# Gap times and lifetimes: the Thiele relation

**Conventions.** The motion is classical and follows a time-independent Hamiltonian $H(q,p)$ with $n$ degrees of freedom at energy $E$. The reactant region $R$ is the part of the energy shell on one side of a dividing surface. Its measure

$$\rho=\int_R\delta(E-H)\,d^nq\,d^np$$

is taken to be finite and is written without powers of Planck's constant. A trajectory counts as reacted when it first leaves $R$.

The **gap time** $s$ is the time from an entry into $R$ to the next exit. The **lifetime** $t$ of a point of $R$ is the time from that point to the next exit. Points that leave $R$ are called reactive, and the others trapped. The gap density $g(s)$ describes entering trajectories weighted by their flux; it is normalised and has a finite second moment. Averages of $s$ are taken with $g$, and averages of $t$ with the lifetime density $P(t)$.

## Problem 1. The reactive volume

Express the measure $\rho_r$ of the reactive points through the inward flux $\phi$ and the mean gap. Relate $k_0\equiv1/\langle s\rangle$ to the classical RRKM rate constant $k_{\rm RRKM}\equiv\phi/\rho$.

**Solution.** Choose local canonical coordinates in which $q_1$ is constant on the dividing surface and increases into $R$. The inward flux is the integral of $\delta(E-H)\,\dot q_1$ over the part of the surface with $\dot q_1>0$. Since $\dot q_1=\partial H/\partial p_1$, the integration over $p_1$ removes the delta function and leaves

$$d\sigma=dq_2\,dp_2\cdots dq_n\,dp_n,\qquad \phi=\int d\sigma .$$

In a time $du$ the element $d\sigma$ sweeps out the measure $d\sigma\,du$. By Liouville's theorem the flow preserves this measure. A point of $R$ can therefore be labelled by its last entry point and the time $u$ since entry, with $0<u<s$ and volume element $d\sigma\,du$.

Entries of nonzero total flux that never left would fill an infinite volume, so almost every entering trajectory leaves. The same argument run backwards in time shows that almost every leaving trajectory has entered. The labels thus cover the reactive set up to measure zero, and

$$\rho_r=\int d\sigma\int_0^{s}du=\phi\,\langle s\rangle .$$

With the reactive fraction $f=\rho_r/\rho$,

$$k_0=\frac{\phi}{\rho_r},\qquad k_{\rm RRKM}=f\,k_0 . \tag{1}$$

## Problem 2. The lifetime density

An ensemble is spread uniformly over the reactive set. Find $P(t)$, its initial value and the survival probability $S(t)$.

**Solution.** The flux with gaps between $s$ and $s+ds$ is $\phi\,g(s)\,ds$. The joint probability of $s$ and $u$ is therefore

$$\frac{\phi\,g(s)\,ds\,du}{\rho_r}=\frac{g(s)}{\langle s\rangle}\,ds\,du,\qquad 0<u<s .$$

The lifetime is $t=s-u$. The change from $(s,u)$ to $(s,t)$ has a Jacobian of unit magnitude, and a given $t$ occurs in every gap with $s>t$. Integration over these gaps gives the **Thiele relation**

$$\boxed{P(t)=\frac{1}{\langle s\rangle}\int_t^\infty g(s)\,ds} \tag{2}$$

Because $g$ is normalised, $P(0)=1/\langle s\rangle=k_0$. Because $P'(t)=-g(t)/\langle s\rangle$, the lifetime density cannot increase. One more integration gives

$$S(t)=\int_t^\infty P(t')\,dt'=\frac{1}{\langle s\rangle}\int_t^\infty(s-t)\,g(s)\,ds .$$

An ensemble spread over all of $R$ survives with probability $1-f+fS(t)$. Its initial decay rate is $fk_0=k_{\rm RRKM}$, whatever the form of $g$.

## Problem 3. Mean lifetime and the exponential law

Find $\langle t\rangle$. For which gap density do $P$ and $g$ coincide?

**Solution.** Insert (2) and exchange the order of integration:

$$\langle t\rangle=\frac{1}{\langle s\rangle}\int_0^\infty ds\,g(s)\int_0^s t\,dt=\frac{\langle s^2\rangle}{2\langle s\rangle}. \tag{3}$$

In terms of the variance of the gaps,

$$\langle t\rangle=\frac{\langle s\rangle}{2}\left(1+\frac{\operatorname{Var}s}{\langle s\rangle^2}\right)\ge\frac{\langle s\rangle}{2}.$$

The mean lifetime lies below the mean gap when the standard deviation of the gaps is smaller than their mean, and above it when the standard deviation is larger.

If $P=g$, the derivative of (2) becomes $P'=-k_0P$ with $P(0)=k_0$. Hence $g(s)=k_0e^{-k_0s}$, and substitution in (2) confirms that this density reproduces itself. For it, $S(t)=e^{-k_0t}$ and $\langle t\rangle=1/k_0$.

## Problem 4. A delayed exponential

Suppose that no gap is shorter than $\tau$ and that

$$g(s)=k\,e^{-k(s-\tau)}\quad\text{for } s\ge\tau .$$

Find $k$ in terms of $k_0$ and $\tau$. Then find $P$, $S$, the instantaneous rate $P/S$ and $\langle t\rangle$.

**Solution.** The mean gap is $\tau+1/k$ and the variance is $1/k^2$. Setting the mean equal to $1/k_0$ gives

$$\boxed{k=\frac{k_0}{1-k_0\tau}} \tag{4}$$

A positive $k$ requires $k_0\tau<1$. The integral in (2) equals 1 for $t\le\tau$ and $e^{-k(t-\tau)}$ afterwards, so:

| | $t\le\tau$ | $t\ge\tau$ |
|---|---|---|
| $P(t)$ | $k_0$ | $k_0\,e^{-k(t-\tau)}$ |
| $S(t)$ | $1-k_0t$ | $(1-k_0\tau)\,e^{-k(t-\tau)}$ |
| $P/S$ | $k_0/(1-k_0t)$ | $k$ |

The instantaneous rate rises from $k_0$ to $k$ during the delay and then stays constant. Thus $k$ is the long-time rate, and it exceeds $k_0$ for $\tau>0$. Equation (3) gives

$$\langle t\rangle=\frac{1+(1-k_0\tau)^2}{2k_0}. \tag{5}$$

## Problem 5. The statistical rate of a local-mode model of H₂O

Two Morse bonds with extensions $x_1,x_2$ meet at a fixed angle $\theta$. Bending and rotation are omitted:

$$H=\frac G2\,(p_1^2+p_2^2)+G'p_1p_2+V(x_1)+V(x_2),\qquad V(x)=D\,(1-e^{-ax})^2,$$

$$G=\frac1{m_{\rm H}}+\frac1{m_{\rm O}},\qquad G'=\frac{\cos\theta}{m_{\rm O}} .$$

The region $R$ is $x_1,x_2<L$, so a bond counts as broken when its extension first reaches $L$. Take $m_{\rm H}$ = 1.008 amu, $m_{\rm O}$ = 15.999 amu and $E$ = 5.5 eV. The model parameters are assumed to be $D$ = 5 eV, $a$ = 2 Å⁻¹ and $L$ = 2 Å, and all numerical results below belong to this model. Find $k_{\rm RRKM}$ and its dependence on $\theta$.

**Solution.** Define

$$\varepsilon=\frac ED,\qquad v=\frac{V(L)}{D},\qquad \omega=a\sqrt{2DG},\qquad \Delta=G^2-G'^2 .$$

Here $\varepsilon$ = 1.10, $v$ = 0.964 and $\omega$ = 0.638 fs⁻¹. Since $1<\varepsilon<2v$, the energy lies above the dissociation threshold, and the two bonds cannot reach $L$ together.

*Volume.* Momenta with kinetic energy below $K$ fill an ellipse of area $2\pi K/\sqrt\Delta$. The momentum integral of the delta function is therefore $2\pi/\sqrt\Delta$ at every allowed configuration, and

$$\rho=\frac{2\pi A}{a^2\sqrt\Delta},$$

where $A$ is the allowed area in the plane of $ax_1$ and $ax_2$. Put $z=1-e^{-ax_1}$ and $r=\sqrt{\varepsilon-z^2}$. Then $ax_2$ runs from $-\ln(1+r)$ to $-\ln[1-\min(r,\sqrt v)]$, so

$$A=\int_{-\sqrt\varepsilon}^{\sqrt v}\ln\frac{1+r}{1-\min(r,\sqrt v)}\;\frac{dz}{1-z}.$$

*Flux.* Write the kinetic energy as

$$\frac{\dot x_1^2}{2G}+\frac{\Delta}{2G}\,p_2^2,\qquad \dot x_1=Gp_1+G'p_2 .$$

On the face $x_1=L$, the entries fill the interior of a Morse orbit in the $(x_2,p_2)$ plane with mass $\mu=G/\Delta$ and energy $(\varepsilon-v)D$. A Morse orbit of energy $\eta D$, with $\eta<1$, encloses the area

$$J(\eta)=\frac{2\pi}{a}\sqrt{2\mu D}\,\bigl(1-\sqrt{1-\eta}\bigr).$$

The two faces contribute equally, so

$$\phi=\frac{4\pi b}{a}\sqrt{\frac{2DG}{\Delta}},\qquad b=1-\sqrt{1-\varepsilon+v}.$$

In the ratio $\phi/\rho$ the determinant $\Delta$ cancels:

$$k_{\rm RRKM}=\frac{2\omega b}{A}. \tag{6}$$

The statistical rate is independent of $\theta$. Quadrature gives $A$ = 10.1, and with $b$ = 0.0706 the rate is $k_{\rm RRKM}$ = 8.94 ps⁻¹.

## Problem 6. Uncoupled bonds

For $\theta=\pi/2$ the coupling $G'$ vanishes. Find the gap times, the mean lifetime and the reactive fraction. Check the fraction by computing the trapped volume directly.

**Solution.** Each bond now conserves its own energy. Let the entering bond carry $\eta D$, with $v<\eta<\varepsilon$. The other bond has $\varepsilon-\eta<v$ and cannot reach $L$.

For the entering bond, $y=e^{ax}$ obeys

$$\dot y^2=\omega^2\,[(\eta-1)y^2+2y-1].$$

With the time $t'$ measured from the inner turning point, the solution for $\eta>1$ is

$$y=\frac{\sqrt\eta\,\cosh\bigl(\sqrt{\eta-1}\,\omega t'\bigr)-1}{\eta-1}.$$

For $\eta<1$ the hyperbolic cosine becomes $\cos(\sqrt{1-\eta}\,\omega t')$. The gap is twice the time needed to reach $y_L=e^{aL}$:

$$s(\eta)=\begin{cases}\dfrac{2}{\omega\sqrt{\eta-1}}\operatorname{arcosh}\dfrac{1+(\eta-1)y_L}{\sqrt\eta},&\eta>1,\\ \dfrac{2}{\omega\sqrt{1-\eta}}\arccos\dfrac{1-(1-\eta)y_L}{\sqrt\eta},&\eta<1.\end{cases}$$

With $\mu=1/G$, a bound oscillator has the period

$$T(\eta)=\frac1D\frac{dJ}{d\eta}=\frac{2\pi}{\omega\sqrt{1-\eta}} .$$

The flux element is the area between neighbouring orbits of the other bond, $d\sigma=D\,T(\varepsilon-\eta)\,d\eta$. After normalisation,

$$\langle s^j\rangle=\frac1{2b}\int_v^\varepsilon\frac{s(\eta)^j\,d\eta}{\sqrt{1-\varepsilon+\eta}} .$$

Quadrature gives $\langle s\rangle$ = 30.5 fs and a standard deviation of 5.03 fs. By (2) and (3), the reactive ensemble has $P(0)$ = 32.8 ps⁻¹ and $\langle t\rangle$ = 15.7 fs. By (1), $f=k_{\rm RRKM}\langle s\rangle$ = 0.273.

The trapped points are those at which both bond energies lie below $vD$. Their measure is

$$\rho-\rho_r=D\int_{\varepsilon-v}^{v}T(\eta)\,T(\varepsilon-\eta)\,d\eta=\frac{8\pi^2D}{\omega^2}\arcsin\frac{2v-\varepsilon}{2-\varepsilon}.$$

For $G'=0$ the total measure is $\rho=4\pi DA/\omega^2$, so

$$1-f=\frac{2\pi}{A}\arcsin\frac{2v-\varepsilon}{2-\varepsilon}.$$

This equals 0.727, in agreement with the value of $f$ found from the mean gap.

## Problem 7. Coupled bonds with a delayed gap law

Take an assumed angle $\theta$ = 105°, for which $G'/G$ = −0.0153. Assume that the coupling leaves no trapped volume and that the gaps follow the law of Problem 4. Assume also that the delay is $\tau=s(\varepsilon)$, the uncoupled gap of a bond that carries all the energy. Find the long-time rate, the mean lifetime and the decay curve.

**Solution.** Equation (6) holds at any angle. With $f=1$, equation (1) gives $k_0=k_{\rm RRKM}$ = 8.94 ps⁻¹, so the mean gap is 112 fs.

The gap formula of Problem 6 gives $\tau$ = 24.8 fs. Then $k_0\tau$ = 0.222, which meets the condition $k_0\tau<1$. Equations (4) and (5) yield

$k$ = 11.5 ps⁻¹, $\quad k/k_0$ = 1.29, $\quad\langle t\rangle$ = 89.8 fs.

The formulas of Problem 4 give the decay curve, listed here beside the exponential with the same initial rate:

| Time | $t$ (fs) | $P(t)/k_0$ | $S(t)$ | $e^{-k_0t}$ |
|---|---|---|---|---|
| $\tau$ | 24.8 | 1 | 0.778 | 0.801 |
| $1/k_0$ | 112 | 0.368 | 0.286 | 0.368 |
| $3/k_0$ | 336 | 0.0281 | 0.0219 | 0.0498 |

The survival probability lies below $e^{-k_0t}$ at every $t>0$, because $1-k_0t<e^{-k_0t}$ during the delay and the rate is $k>k_0$ afterwards.

An ensemble spread over all of $R$ starts to decay at the same rate, 8.94 ps⁻¹, in the uncoupled and the coupled model. In the uncoupled model the fraction 0.727 never reacts. In the coupled model, under the assumptions of no trapped volume and the delayed gap law, the whole ensemble reacts, and after 24.8 fs it decays exponentially at 1.29 times the RRKM rate.

The delayed gap law gives the survival probability $S(t)$ plotted here on a logarithmic scale beside $e^{-k_0t}$, for $k_0$ = 8.94 ps⁻¹ and $\tau$ = 24.8 fs. The two curves start with the same slope, but $S(t)$ bends downward during the delay and then follows a steeper straight line, set by $k$ = 11.5 ps⁻¹. The horizontal line marks the trapped fraction 0.727, below which the survival probability of the uncoupled model cannot fall.

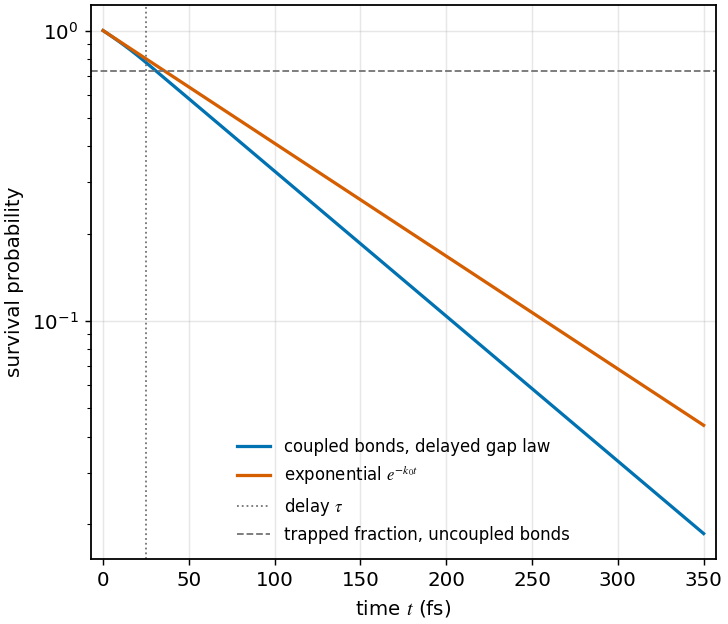

